Dear Clara,

In a Drude model with one scattering time and a real background permittivity, a pair of optical constants at one wavelength, a sheet resistance and a film thickness determine three parameters of a conducting oxide: its background permittivity, its scattering time and its plasma frequency. The link between optics and transport is the equivalence of dielectric function and optical conductivity. I derive it first, then invert a set of readings and carry their errors through.

\section*{One current, two names}

I take a homogeneous, isotropic, nonmagnetic film with a linear, local response, and fields that vary as $e^{-i\omega t}$ with $\omega>0$. Without external currents, the Amp\`ere--Maxwell law reads
\begin{equation}
\nabla\times\mathbf B=\mu_0\left(\mathbf J+\frac{\partial\mathbf P}{\partial t}+\varepsilon_0\frac{\partial\mathbf E}{\partial t}\right).
\label{ampere}
\end{equation}
The material enters through the sum $\mathbf J+\partial\mathbf P/\partial t$. Suppose we call part of the response free, $\mathbf J=\sigma_f\mathbf E$, and the rest bound, $\mathbf P=\varepsilon_0(\varepsilon_b-1)\mathbf E$. The time derivative gives a factor $-i\omega$, so the sum equals $\sigma\mathbf E$ with
\begin{equation}
\sigma=\sigma_f-i\varepsilon_0\omega(\varepsilon_b-1).
\label{total}
\end{equation}
We may equally put the whole right-hand side of (\ref{ampere}) into the form $-i\omega\mu_0\varepsilon_0\varepsilon\mathbf E$. Comparison gives
\begin{equation}
\varepsilon=1+\frac{i\sigma}{\varepsilon_0\omega}
=\varepsilon_b+\frac{i\sigma_f}{\varepsilon_0\omega}.
\label{equiv}
\end{equation}
Here $\varepsilon=\varepsilon_1+i\varepsilon_2$ is the relative dielectric function of the whole medium, and $\sigma=\sigma_1+i\sigma_2$ is its whole conductivity. Separating real and imaginary parts, we find
\begin{equation}
\sigma_1=\varepsilon_0\omega\,\varepsilon_2,\qquad
\sigma_2=\varepsilon_0\omega(1-\varepsilon_1).
\label{parts}
\end{equation}

The division into free and bound is a matter of bookkeeping at finite frequency. For any finite $\delta$, the replacement
\begin{equation}
\varepsilon_b\to\varepsilon_b+\delta,\qquad
\sigma_f\to\sigma_f+i\varepsilon_0\omega\delta
\label{shift}
\end{equation}
leaves $\varepsilon$ unchanged, because the second change contributes $i\cdot i\,\delta=-\delta$ to (\ref{equiv}).

The limit of zero frequency supplies what a single optical frequency lacks. If $\varepsilon_b$ stays finite there and $\sigma_f$ tends to $\sigma_{\rm dc}$, then
\begin{equation}
\lim_{\omega\to0}\omega\,\varepsilon(\omega)=\frac{i\sigma_{\rm dc}}{\varepsilon_0}.
\label{pole}
\end{equation}
For an $\varepsilon$ with a simple pole at $\omega=0$, this is the residue. A $\delta$ that remains finite at $\omega=0$ cannot alter it.

For absorption, consider a plane wave travelling along $z$ with complex index $n+ik=\sqrt{\varepsilon}$, where $n$ and $k$ are positive. Its intensity is $n\varepsilon_0c|E|^2/2$, and the field delivers the mean power $\sigma_1|E|^2/2$ to each unit of volume. The ratio of the two is the absorption coefficient of the intensity,
\begin{equation}
\alpha=\frac{\sigma_1}{n\varepsilon_0c}=\frac{2\omega k}{c},
\label{alpha}
\end{equation}
where the second form follows from $\varepsilon_2=2nk$.

\section*{The readings}

The following readings for a model film of indium tin oxide are made for this exercise and rounded as data are. The wavelength in vacuum is 1550 nm and is taken to be free of error. The other entries carry standard uncertainties, and I take their errors to be independent.

\begin{center}
\begin{tabular}{ll}
refractive index $n$ & $0.60\pm0.02$\\
extinction coefficient $k$ & $0.50\pm0.02$\\
sheet resistance $R_s$ & $(25.0\pm0.5)\ \Omega$\\
thickness $d$ & $(150\pm3)$ nm
\end{tabular}
\end{center}

The angular frequency is $\omega=2\pi c/\lambda=1.22\ \mathrm{fs}^{-1}$. From $\varepsilon_1=n^2-k^2$ and $\varepsilon_2=2nk$ we get
\begin{equation}
\varepsilon_1=0.110,\qquad \varepsilon_2=0.600.
\end{equation}
Equation (\ref{parts}) turns these into $\sigma_1=6.46$ S/mm and $\sigma_2=9.58$ S/mm. The absorption length $1/\alpha$ is 247 nm. The electrical readings give
\begin{equation}
\sigma_{\rm dc}=\frac{1}{R_sd}=267\ \text{S/mm},
\end{equation}
and hence a residue of $i$ times 30.1 $\mathrm{fs}^{-1}$ in (\ref{pole}).

\section*{The model and its inversion}

For the free part I take the Drude model, with one scattering time $\tau$ at zero frequency and at $\omega$:
\begin{equation}
\frac{d\mathbf J}{dt}+\frac{\mathbf J}{\tau}=\varepsilon_0\omega_p^2\mathbf E,
\qquad \omega_p^2=\frac{Ne^2}{\varepsilon_0m^*}.
\label{drude}
\end{equation}
Here $N$ is the carrier density, $m^*$ the effective mass and $\omega_p$ the unscreened plasma frequency. The bound part has a real $\varepsilon_b$ at $\omega$, so that all absorption at this frequency belongs to the carriers. The unknowns are $\varepsilon_b$, $\tau$ and $\omega_p$.

With $x=\omega\tau$, the oscillating solution of (\ref{drude}) is
\begin{equation}
\sigma_f=\frac{\sigma_{\rm dc}}{1-ix}
=\sigma_{\rm dc}\,\frac{1+ix}{1+x^2},
\qquad \sigma_{\rm dc}=\varepsilon_0\omega_p^2\tau.
\label{sf}
\end{equation}
Its real part is the measured $\sigma_1$, and its imaginary part is $x\sigma_1$. Inserting both into (\ref{equiv}) gives $\varepsilon_1=\varepsilon_b-x\varepsilon_2$.

The optical data by themselves leave $x$ open. For every positive $x$, the choice $\sigma_{\rm dc}=(1+x^2)\sigma_1$ and $\varepsilon_b=\varepsilon_1+x\varepsilon_2$ reproduces the same $n$ and $k$. This is the freedom of (\ref{shift}) restricted to Drude conductivities. The resistance measurement removes it:
\begin{equation}
x=\sqrt{\frac{\sigma_{\rm dc}}{\sigma_1}-1},\qquad
\tau=\frac{x}{\omega},\qquad
\varepsilon_b=\varepsilon_1+x\varepsilon_2,\qquad
\omega_p^2=\frac{\sigma_{\rm dc}\,\omega}{\varepsilon_0x}.
\label{invert}
\end{equation}
A positive solution requires $\sigma_{\rm dc}>\sigma_1$, which the readings satisfy. They give $x=6.35$ and therefore
\begin{equation}
\tau=5.22\ \text{fs},\qquad
\varepsilon_b=3.92,\qquad
\hbar\omega_p=1.580\ \text{eV}.
\label{results}
\end{equation}
The plasma frequency fixes the ratio of density to mass,
\begin{equation}
\frac{N}{m^*/m_e}=\frac{\varepsilon_0m_e\omega_p^2}{e^2}
=1.81\ \mathrm{nm}^{-3},
\end{equation}
with $m_e$ the free-electron mass. These data do not separate $N$ from $m^*$, since the two enter (\ref{drude}) through their ratio.

The angular frequency is varied in the plot of $\sigma_1$ for three Drude conductivities, whose fixed scattering times correspond to $x=3$, $x=6.35$ and $x=10$ at the wavelength of 1550 nm, with $n$ and $k$ there held at their readings. All three curves pass through the same $\sigma_1$ at that wavelength, so the optical data cannot tell them apart. They separate towards zero frequency, where only the curve with $x=6.35$ meets the $\sigma_{\rm dc}$ obtained from the sheet resistance and thickness.

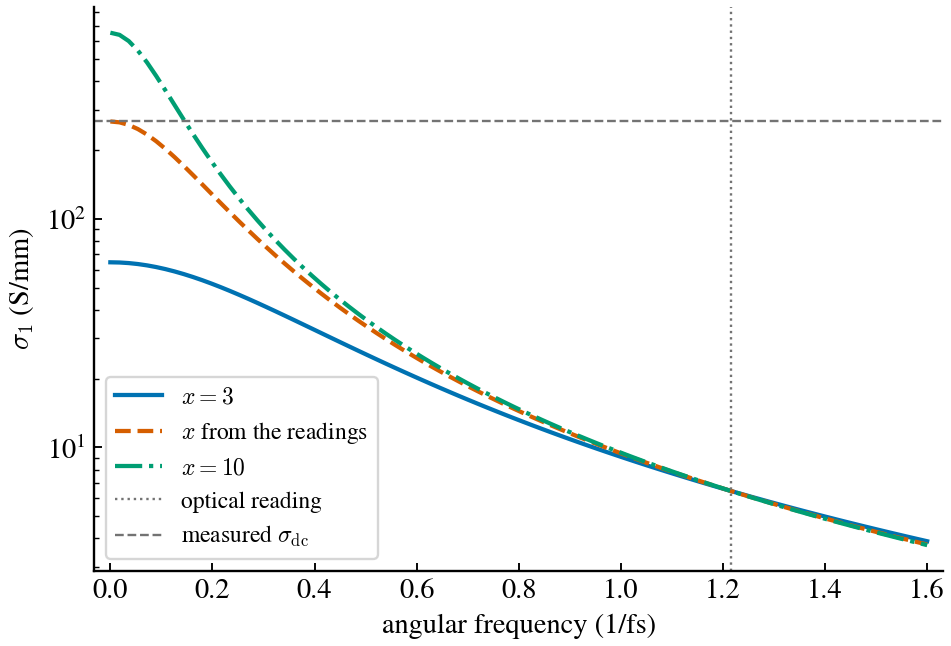

One shortcut is worth checking in your analysis script. It is tempting to read $\omega\tau$ from the ratio $\sigma_2/\sigma_1$ of the whole conductivity, which is 1.48. But (\ref{total}) says
\begin{equation}
\sigma_2=x\sigma_1-\varepsilon_0\omega(\varepsilon_b-1),
\end{equation}
so the bound current opposes the inertial current of the carriers when $\varepsilon_b>1$. The shortcut amounts to setting $\varepsilon_b=1$. It would predict a dc conductivity of $\sigma_1[1+(\sigma_2/\sigma_1)^2]=20.7$ S/mm, less than a tenth of the value from the resistance. The equivalence (\ref{equiv}) holds for either bookkeeping; the Drude ratio applies to the carriers' share.

\section*{How the errors carry through}

I propagate errors to first order, using relative changes $d\ln n=dn/n$ and likewise for the other readings. Since $\sigma_1=2\varepsilon_0\omega nk$ and $\sigma_{\rm dc}=1/(R_sd)$, the ratio $s=\sigma_{\rm dc}/\sigma_1=1+x^2$ changes by
\begin{equation}
d\ln s=-d\ln R_s-d\ln d-d\ln n-d\ln k.
\end{equation}
Differentiating $x^2=s-1$ gives
\begin{equation}
d\ln\tau=d\ln x=g\,d\ln s,\qquad g=\frac{1+x^2}{2x^2}.
\label{dtau}
\end{equation}
Here $g=0.512$. Let $r_n,r_k,r_R,r_d$ be the relative standard uncertainties of the readings. Independence makes their squares add, so
\begin{equation}
\frac{u(\tau)}{\tau}=g\sqrt{r_n^2+r_k^2+r_R^2+r_d^2}.
\end{equation}
All four readings enter with equal weight, and the largest contribution comes from $k$, whose relative uncertainty is the largest.

For the plasma frequency, (\ref{invert}) gives $d\ln\omega_p^2=d\ln\sigma_{\rm dc}-d\ln x$, or
\begin{equation}
d\ln\omega_p^2=g(d\ln n+d\ln k)-(1-g)(d\ln R_s+d\ln d).
\label{dwp}
\end{equation}
Thus
\begin{equation}
\frac{u(\omega_p)}{\omega_p}=\frac12\sqrt{g^2(r_n^2+r_k^2)+(1-g)^2(r_R^2+r_d^2)}.
\end{equation}

The background needs more care, because $n$ and $k$ act both directly and through $x$. From $\varepsilon_b=n^2-k^2+2nkx$ we obtain
\begin{equation}
d\varepsilon_b=A_n\,d\ln n+A_k\,d\ln k-A_s(d\ln R_s+d\ln d),
\label{deb}
\end{equation}
with the coefficients
\begin{equation}
A_n=2n^2+nk\,\frac{x^2-1}{x},\quad
A_k=-2k^2+nk\,\frac{x^2-1}{x},\quad
A_s=nk\,\frac{x^2+1}{x}.
\end{equation}
Their values are $A_n=2.58$, $A_k=1.36$ and $A_s=1.95$, and
\begin{equation}
u(\varepsilon_b)=\sqrt{A_n^2r_n^2+A_k^2r_k^2+A_s^2(r_R^2+r_d^2)}.
\end{equation}

The inferred parameters with their standard uncertainties are:

\begin{center}
\begin{tabular}{ll}
scattering time $\tau$ & $(5.22\pm0.16)$ fs\\
background $\varepsilon_b$ & $3.92\pm0.12$\\
plasma energy $\hbar\omega_p$ & $(1.580\pm0.024)$ eV\\
$N/(m^*/m_e)$ & $(1.81\pm0.05)\ \mathrm{nm}^{-3}$
\end{tabular}
\end{center}

As a check on the linearisation, I repeated the full inversion for $\varepsilon_b$ with each reading moved up and down by its uncertainty. Half the differences, combined in quadrature, give 0.116, against 0.116 from the formula.

The index $n$ contributes most to $u(\varepsilon_b)$. Halving its uncertainty, with everything else unchanged, would reduce $u(\varepsilon_b)$ to 0.089. For $\tau$, halving the uncertainty of $k$ would reduce $u(\tau)$ more than halving that of $n$.

\section*{Keep the correlations}

The errors of the inferred parameters are not independent, even though those of the readings are. Adding (\ref{dtau}) and (\ref{dwp}) gives
\begin{equation}
d\ln(\omega_p^2\tau)=-d\ln R_s-d\ln d.
\end{equation}
The optical errors cancel, as they must, because $\varepsilon_0\omega_p^2\tau$ is the measured $\sigma_{\rm dc}$. Its relative uncertainty is 2.8 percent. Treating $\omega_p^2$ and $\tau$ as independent would give 4.3 percent.

The same thing happens in (\ref{alpha}). The error of $n$ in $\sigma_1$ cancels against the $n$ in the denominator, so $\alpha$ has the relative uncertainty of $k$, which is 4.0 percent. When you pass these parameters on, please send the four readings with them, or the full covariance matrix, so that such cancellations survive.

Yours,

Anton